# Short-time accuracy of RPMD and CMD

**Conventions.** A particle in one dimension has the Hamiltonian $H=p^2/2m+V(q)$ and inverse temperature $\beta=1/k_BT$. The potential is a polynomial of even degree with positive leading coefficient, and the observables $f(q)$ are real polynomials, so the thermal averages below are finite. We call $V$ anharmonic if its degree is at least 4, and $f$ nonlinear if its degree is at least 2. Primes denote derivatives with respect to position; dots and superscripts $(k)$ denote time derivatives.

With $Z=\mathrm{Tr}\,e^{-\beta H}$ and $\langle A\rangle=\mathrm{Tr}(e^{-\beta H}A)/Z$, the Kubo product and the Kubo-transformed autocorrelation function are

$$(A;B)=\frac{1}{\beta Z}\int_0^\beta d\lambda\,\mathrm{Tr}\left[e^{-(\beta-\lambda)H}Ae^{-\lambda H}B\right],\qquad K_A(t)=(A;A(t)).$$

Ring-polymer molecular dynamics (RPMD) and centroid molecular dynamics (CMD) approximate $K_A$ with $n\ge2$ beads. We expand in $t$ at fixed $n$ and then let $n\to\infty$ in each coefficient. "Error $O(t^r)$" means that the coefficients of all powers below $t^r$ tend to their quantum values and that the coefficient of $t^r$ does not.

## Problem 1. The quantum coefficients

Show that $K_A$ is even for Hermitian $A$, and express the moments $\mu_{2k}$ in

$$K_A(t)\sim\sum_{k\ge0}\frac{(-1)^k}{(2k)!}\,\mu_{2k}[A]\,t^{2k}\tag{1}$$

as thermal averages. Evaluate $\mu_2[f]$ and the position moments $\mu_2$, $\mu_4$ and $\mu_6$.

**Solution.** In the energy eigenbasis the integral over $\lambda$ gives

$$(A;B)=\sum_{a,b}w_{ab}A_{ab}B_{ba},\qquad w_{ab}=\frac{e^{-\beta E_b}-e^{-\beta E_a}}{\beta Z(E_a-E_b)},$$

with $w_{aa}=e^{-\beta E_a}/Z$. The weights are symmetric, so $K_A=\sum w_{ab}|A_{ab}|^2\cos\omega_{ab}t$, where $\omega_{ab}=(E_a-E_b)/\hbar$. This function is even, and $\mu_{2k}[A]=(A^{(k)};A^{(k)})$.

Since $\dot A_{ab}=i\omega_{ab}A_{ab}$, a time derivative cancels the energy denominator, which leaves $(\dot A;B)=\langle[A,B]\rangle/i\hbar\beta$. Hence

$$\mu_{2k}[A]=\frac{\langle[A^{(k-1)},A^{(k)}]\rangle}{i\hbar\beta},\qquad k\ge1.\tag{2}$$

For $A=f(q)$ we have $\dot f=(pf'+f'p)/2m$ and $[f,\dot f]=i\hbar f'^2/m$, so

$$\mu_2[f]=\frac{\langle f'^2\rangle}{\beta m}.\tag{3}$$

The equation of motion $\ddot q=-V'/m$ links the position to the force:

$$\mu_{2k+4}[q]=\frac{\mu_{2k}[V']}{m^2}.\tag{4}$$

Equation (3) with $f=q$, equation (2) with $[p,V']=-i\hbar V''$, and equations (3) and (4) with $f=V'$ give in turn

$$\mu_2[q]=\frac1{\beta m},\qquad\mu_4[q]=\frac{\langle V''\rangle}{\beta m^2},\qquad\mu_6[q]=\frac{\langle V''^2\rangle}{\beta m^3}.\tag{5}$$

## Problem 2. Equilibrium and the value at zero time

Put $\beta_n=\beta/n$, $\omega_n=1/\beta_n\hbar$ and $q_{n+1}=q_1$. Let the beads move classically under

$$H_n=\tfrac12\mathbf p^{T}M^{-1}\mathbf p+U,\qquad U=\sum_{j=1}^n\left[\tfrac12m\omega_n^2(q_j-q_{j+1})^2+V(q_j)\right].$$

The mass matrix is $M=m[\Pi+s(1-\Pi)]$, where $\Pi_{jk}=1/n$ projects on the centroid mode. The choice $s=1$ defines RPMD. The choice $0<s<1$, which makes the internal modes lighter, defines *mass-scaled CMD*.

Write $f_j=f(q_j)$ and $\bar f=n^{-1}\sum_jf_j$, and let $\langle\cdot\rangle_n$ be the average with weight $e^{-\beta_nH_n}$. Show that this dynamics conserves the quantum Boltzmann distribution of positions, and that $C_f(t)=\langle\bar f(0)\bar f(t)\rangle_n$ is exact at $t=0$, both in the limit $n\to\infty$.

**Solution.** The flow conserves $H_n$ and, by Liouville's theorem, phase-space volume. The weight $e^{-\beta_nH_n}$ is therefore stationary for every $s$. Integration over the momenta leaves $e^{-\beta_nU}$, which is independent of $s$ and is proportional to the integrand of the $n$-factor Trotter product for $Z$. The average of $f(q_j(t))$ is thus constant in time and tends to $\langle f\rangle$.

Cyclic symmetry gives

$$C_f(0)=\frac1n\sum_{j=0}^{n-1}\langle f_1f_{1+j}\rangle_n\longrightarrow(f;f),$$

because the sum is the discretised Kubo integral with $\lambda=j\beta_n$.

Stationarity also makes $C_f$ even and lets a time derivative pass from one factor to the other with a change of sign. So $C_f$ has an expansion of the form (1), with moments

$$\nu_{2k}[f]=\left\langle\left(d^k\bar f/dt^k\right)^2\right\rangle_n.$$

## Problem 3. The second-order coefficient

Find $\nu_2[f]$. Which $s$ reproduces (3) for nonlinear $f$?

**Solution.** The bead velocities $v_j$ are Gaussian and independent of the positions, with covariance

$$\langle v_jv_k\rangle_n=\frac{(M^{-1})_{jk}}{\beta_n}=\frac1{\beta_nm}\left[\frac1n+\frac1s\left(\delta_{jk}-\frac1n\right)\right].$$

Squaring $d\bar f/dt=n^{-1}\sum_jf'_jv_j$ and averaging gives

$$\nu_2[f]=\frac{\langle f'^2\rangle_n+(s^{-1}-1)D_n[f']}{\beta m},\qquad D_n[g]=\left\langle\overline{g^2}-\bar g^{\,2}\right\rangle_n.\tag{6}$$

By Problem 2, $D_n[g]$ tends to

$$D[g]=\langle g^2\rangle-(g;g)=\sum_{a,b}\left[\tfrac12(w_{aa}+w_{bb})-w_{ab}\right]|g_{ab}|^2.$$

The weight $w_{ab}$ is the logarithmic mean of $w_{aa}$ and $w_{bb}$, and it is smaller than their arithmetic mean when $E_a\ne E_b$. A non-constant $g(q)$ does not commute with $H$, so it has matrix elements between different energies, and $D[g]>0$.

For nonlinear $f$, equation (6) therefore tends to (3) if and only if $s=1$. RPMD has the correct $t^2$ coefficient, while mass-scaled CMD has error $O(t^2)$ for such operators.

## Problem 4. The fourth-order coefficient of RPMD

Find $\nu_4[f]$ for $s=1$ and compare it with $\mu_4[f]$.

**Solution.** Write $U_j=\partial U/\partial q_j$ and $U_{jk}=\partial^2U/\partial q_j\partial q_k$. The first two time derivatives of $\bar f$ are

$$A=\frac1{nm}\sum_jf'_jp_j,\qquad\dot A=\frac1{nm}\sum_j\left(\frac{f''_jp_j^2}{m}-f'_jU_j\right).$$

Integration by parts in phase space gives the classical counterpart of (2), $\langle\dot A^2\rangle_n=\langle\{A,\dot A\}\rangle_n/\beta_n$, with the convention $\{q_j,p_k\}=\delta_{jk}$. The Poisson bracket is

$$n^2m^2\{A,\dot A\}=\sum_j\left[(2f_j''^2-f'_jf'''_j)\frac{p_j^2}{m}+f'_jf''_jU_j\right]+\sum_{j,k}f'_jU_{jk}f'_k.$$

Now $\langle p_j^2\rangle_n=m/\beta_n$, and another integration by parts gives $\langle f'_jf''_jU_j\rangle_n=\langle f''^2+f'f'''\rangle_n/\beta_n$. The terms in $f'''$ cancel. The double sum equals $\sum_j[f_j'^2V''_j+m\omega_n^2(f'_j-f'_{j+1})^2]$. Therefore

$$\nu_4[f]=\frac1{\beta m^2}\left[\frac{3n}{\beta}\langle f''^2\rangle_n+\langle f'^2V''\rangle_n+m\omega_n^2\left\langle(f'_1-f'_2)^2\right\rangle_n\right].\tag{7}$$

For $f=q$ the first and third terms vanish, and (7) tends to $\mu_4[q]$ in (5).

For nonlinear $f$ the first term grows in proportion to $n$, the second has a finite limit, and the third is non-negative. Thus $\nu_4[f]$ diverges with $n$, whereas $\mu_4[f]$ is finite by (2). RPMD has error $O(t^4)$ for nonlinear position operators, and this estimate is not uniform in $n$.

## Problem 5. Position and velocity

Find the orders of the errors for the position and velocity autocorrelation functions when $V$ is anharmonic.

**Solution.** Add the equations of motion of all beads. The spring forces cancel, and each column of $M$ sums to $m$. For every $s$ this gives

$$m\,\frac{d^2\bar q}{dt^2}=-\overline{V'},\qquad\nu_{2k+4}[q]=\frac{\nu_{2k}[V']}{m^2},\tag{8}$$

which has the same form as (4).

The moment $\nu_0[q]$ has the correct limit by Problem 2, and $\nu_2[q]=1/\beta m$ by (6). By (8), the higher moments follow from Problems 2 to 4 with the nonlinear function $f=V'$:

- The moment $\nu_4[q]$ has the correct limit for every $s$.
- The moment $\nu_6[q]$ tends to $\mu_6[q]+(s^{-1}-1)D[V'']/\beta m^3$.
- For $s=1$, the moment $\nu_8[q]=\nu_4[V']/m^2$ diverges with $n$.

The position error is therefore $O(t^8)$ for RPMD and $O(t^6)$ for mass-scaled CMD. In the latter case the error term is

$$-\frac{(s^{-1}-1)D[V'']}{6!\,\beta m^3}\,t^6.\tag{9}$$

Its coefficient diverges as $s\to0$, so this estimate is not uniform in $s$.

In the quantum theory and in both bead dynamics, stationarity makes the velocity autocorrelation function equal to minus the second time derivative of the position function. Each order drops by two, to $O(t^6)$ for RPMD and $O(t^4)$ for mass-scaled CMD.

## Problem 6. CMD on the potential of mean force

Define $W$ by $e^{-\beta W(Q)}\propto\langle\delta(\bar q-Q)\rangle_n$. In *mean-force CMD* the centroid obeys $m\ddot Q=-W'(Q)$, with $P=m\dot Q$ and initial weight $e^{-\beta(P^2/2m+W)}$. Find the order of its error for anharmonic $V$, and bound the leading coefficient.

**Solution.** This flow is Hamiltonian, so it conserves its initial weight and with it the path-integral distribution of the centroid. The first two moments of $\langle Q(0)Q(t)\rangle$ are $\langle\bar q^{\,2}\rangle_n$ and $1/\beta m$, and both have the correct limit.

Write $q_j=Q+u_j$ with $\bar u=0$. The spring energy does not depend on $Q$, so differentiating the definition of $W$ gives $W'(Q)=\langle\overline{V'}\rangle_Q$, the average at fixed centroid. By the law of total variance the fourth moment is

$$\frac{\langle W'^2\rangle}{m^2}=\nu_4[q]-\frac{\Delta}{m^2},\qquad\Delta=\left\langle\left(\overline{V'}-W'(\bar q)\right)^2\right\rangle_n.\tag{10}$$

At fixed $Q$ the weight of a path is the Gaussian weight of a free ring times the positive factor $e^{-\beta\bar V}$. For anharmonic $V$ and $n\ge3$, the quantity $\overline{V'}$ is a continuous, non-constant function of the internal displacements. Both statements also hold for the continuous paths of the limit $n\to\infty$, so $\Delta$ remains positive there. The position error is $-\Delta t^4/(4!\,m^2)$ at leading order, and the velocity error is $O(t^2)$.

For the bound, put $c_k=\langle Q^k\rangle$. Integration by parts gives $\langle W'Q\rangle=1/\beta$ and $\langle W'Q^3\rangle=3c_2/\beta$. Projecting $W'$ on the span of $Q$ and $Q^3$ and using Bessel's inequality, we obtain for $n\to\infty$

$$0<\Delta\le\Delta_{\max}=m^2\mu_4[q]-\frac{c_6-6c_2c_4+9c_2^3}{\beta^2(c_2c_6-c_4^2)}.\tag{11}$$

The errors for anharmonic $V$ are thus:

| Dynamics | Position | Velocity |
|---|---|---|
| RPMD | $O(t^8)$ | $O(t^6)$ |
| Mass-scaled CMD, fixed $s<1$ | $O(t^6)$ | $O(t^4)$ |
| Mean-force CMD | $O(t^4)$ | $O(t^2)$ |

## Problem 7. The quartic oscillator

Take $V=q^4/4$ in reduced units with $\hbar=m=1$, at $\beta$ = 1 and $\beta$ = 8. Compare the quantum position moments through $\mu_8$ with those of RPMD for $n$ = 16 and $n$ = 128, respectively. Then evaluate (9) for $s$ = 0.0625, and the bound (11).

**Solution.** Equation (5) gives $\mu_2=1/\beta$, $\mu_4=3\langle q^2\rangle/\beta$ and $\mu_6=9\langle q^4\rangle/\beta$. The next time derivatives of $q$ are $q^{(3)}=-3qpq$ and $q^{(4)}=3q^5-6pqp$, with

$$[q^{(3)},q^{(4)}]=i\,(45q^6+54\,pq^2p-18).$$

Stationarity of $\langle q^3p+pq^3\rangle$ gives $\langle pq^2p\rangle=\langle q^6\rangle/3+1/2$. Equation (2) then yields

$$\mu_8=\frac{63\langle q^6\rangle+9}{\beta}.$$

For RPMD, $\nu_2$, $\nu_4$ and $\nu_6$ have the quantum forms with $\langle\cdot\rangle_n$ in place of $\langle\cdot\rangle$. Equations (7) and (8) with $f=q^3$ give

$$\nu_8=\frac1\beta\left[\frac{108\,n}{\beta}\langle q^2\rangle_n+27\langle q^6\rangle_n+\frac{9n^2}{\beta^2}\left\langle(q_1^2-q_2^2)^2\right\rangle_n\right].$$

We evaluate the quantum averages in a truncated harmonic-oscillator basis. The second derivative of $Z^{-1}\mathrm{Tr}\,e^{-\beta H+xA}$ at $x=0$ is $(A;A)$, and for $A=q$ the $k$th derivative is the centroid moment $c_k$. The ring averages are traces of products of $n$ transfer kernels

$$\mathcal T(q,y)=\exp\left[-\frac{(q-y)^2}{2\beta_n}-\frac{\beta_n}{2}\left(V(q)+V(y)\right)\right],$$

evaluated on a position grid with the observables inserted at their beads.

| Order of moment | Quantum, $\beta$ = 1 | RPMD, $n$ = 16 | Quantum, $\beta$ = 8 | RPMD, $n$ = 128 |
|---|---|---|---|---|
| 0 | 0.6160 | 0.6164 | 0.1047 | 0.1047 |
| 2 | 1.000 | 1.000 | 0.1250 | 0.1250 |
| 4 | 2.090 | 2.090 | 0.1711 | 0.1710 |
| 6 | 10.47 | 10.46 | 0.6315 | 0.6307 |
| 8 | 186 | 1640 | 9.48 | 132 |

Through sixth order the RPMD moments agree with the quantum ones to within one per cent at both temperatures. The eighth moment is too large by a factor of 8.83 at $\beta$ = 1 and 14.0 at $\beta$ = 8, and these factors grow without bound with $n$.

For the two forms of CMD we take $n\to\infty$, with $D[V'']=9[\langle q^4\rangle-(q^2;q^2)]$. The error coefficients, defined as approximate minus quantum, are:

| Quantity | $\beta$ = 1 | $\beta$ = 8 |
|---|---|---|
| RPMD at the given $n$: $t^8$ coefficient $(\nu_8-\mu_8)/8!$ | 0.0361 | 0.00305 |
| $D[V'']$ | 1.82 | 2.87 |
| Mass-scaled CMD: $t^6$ coefficient (9) | −0.0379 | −0.00747 |
| $\Delta_{\max}$ | 0.013 | 0.020 |
| Mean-force CMD: lower bound $-\Delta_{\max}/4!$ on the negative $t^4$ coefficient, rounded down | −5.4 × 10⁻⁴ | −8.3 × 10⁻⁴ |

Mean-force CMD already departs from the quantum function in the fourth moment, which is too small by at most 0.62 % at $\beta$ = 1 and at most 12 % at $\beta$ = 8. Mass-scaled CMD has the correct fourth moment, but its sixth moment is 3.61 and 9.51 times the quantum value, respectively, so its relative error is larger at the lower temperature. RPMD reproduces both moments as $n\to\infty$ and first departs at $t^8$.

The plot below shows the magnitudes of the leading position error terms at $\beta$ = 8: the upper bound $\Delta_{\max}t^4/4!$ for mean-force CMD, the term (9) for mass-scaled CMD with $s$ = 0.0625, and $(\nu_8-\mu_8)t^8/8!$ for RPMD with $n$ = 128. On logarithmic axes they are straight lines of slopes 4, 6 and 8, so the gaps between them widen as $t\to0$, with the RPMD term the smallest. Higher powers of $t$ and the finite-$n$ errors of the lower RPMD moments are not included.

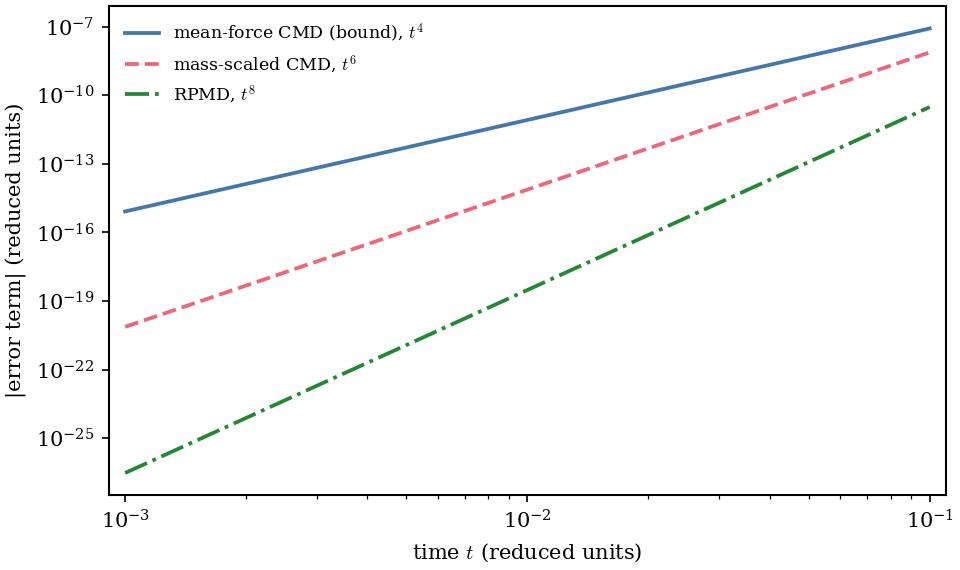

